# Supercell vectors from one edge of a k-point cell

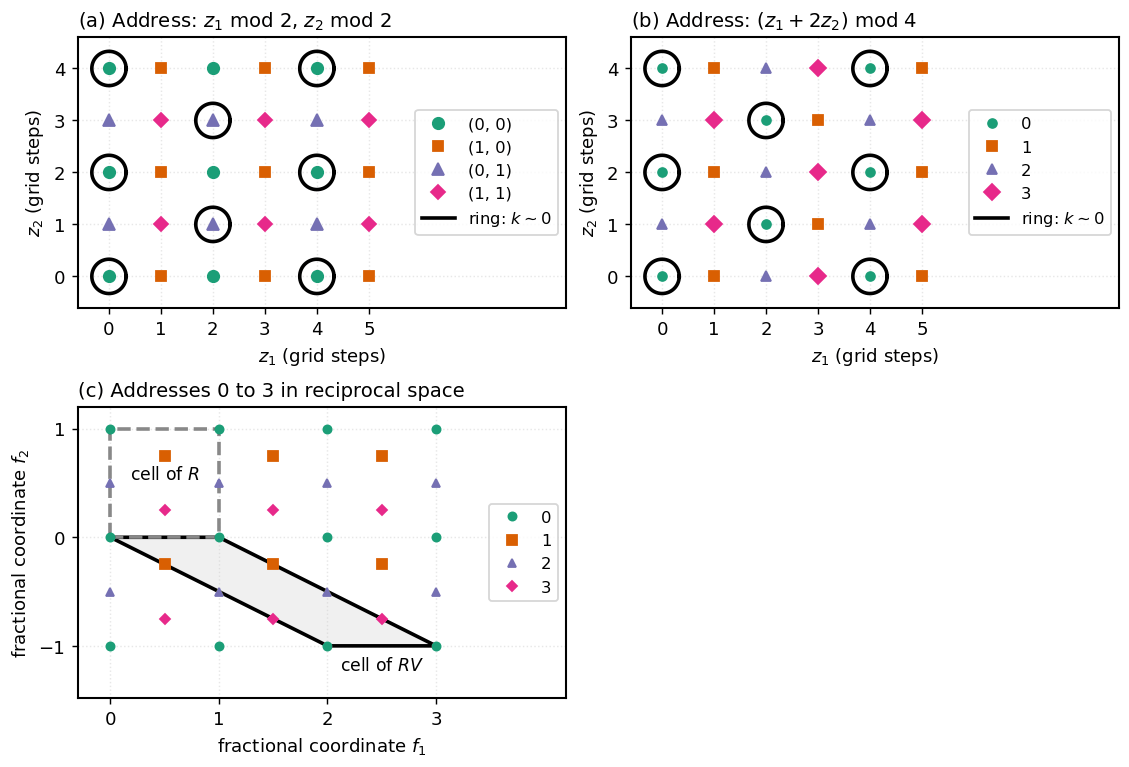

The grid is a constructed two-dimensional example, unshifted and tied to no material. Its supercell isn't drawn, but one edge in panel (c) is enough to find it.

**Reading.** Follow the left slanted edge of the grey cell from the origin to its lower end, at $(f_1,f_2)=(2.00,-1.00)$, with about $\pm0.04$ on each coordinate. The symbols divide this edge into four equal steps. Dividing the reading by four also divides its error:

$$\Delta\mathbf f=(0.50\pm0.01,\,-0.25\pm0.01).$$

The sequence of symbols along the edge shows why this single step is sufficient: its multiples generate the whole grid, modulo reciprocal lattice vectors.

**Estimate.** Let $\mathbf a_1,\mathbf a_2$ be the primitive lattice vectors and $\mathbf T=\mu_1\mathbf a_1+\mu_2\mathbf a_2$, with integer $\mu_i$. One step changes the phase of $e^{i\mathbf k\cdot\mathbf T}$, in turns, by

$$p=0.50\,\mu_1-0.25\,\mu_2.$$

If $p$ is an integer, the harmonic equals 1 at every grid point, and the grid cannot tell it from a constant. Otherwise its four values sum to zero. With worst-case reading errors:

| $\mathbf T$ | $p$ (turns) | grid mean |
|---|---:|---:|
| $2\mathbf a_1$ | $1.00\pm0.02$ | 1 |
| $2\mathbf a_2$ | $-0.50\pm0.02$ | 0 |
| $\mathbf a_1+2\mathbf a_2$ | $0.00\pm0.03$ | 1 |

The edge closes on a reciprocal lattice vector after four steps, so $p$ can only be a multiple of $0.25$. The reading errors are far smaller than that spacing, and the assignments are therefore exact.

The aliased vectors $2\mathbf a_1$ and $\mathbf a_1+2\mathbf a_2$ span an area of

$$|2\cdot2-0\cdot1|=4$$

primitive cells. This matches the four distinct grid points, so these two vectors generate the complete supercell lattice.

**Check in panel (b).** The rings mark integer vectors $(z_1,z_2)$ that name the same point as the origin. Take the step from the origin to the lowest ring in the middle ringed column, then the step from the origin to the next ring directly above it. Write these two steps as the columns of a matrix. Its *rows* are the coefficients of the supercell vectors found above. The transpose appears because the grid steps are dual to the supercell edges.

**Consequence.** An ordinary unshifted $2\times2$ grid also has four points, but it aliases $2\mathbf a_2$ and integrates $\mathbf a_1+2\mathbf a_2$ correctly. The present grid does the reverse. Point count fixes the supercell's area; the way the points follow one another along the slanted edge helps fix which harmonics are mistaken for the mean.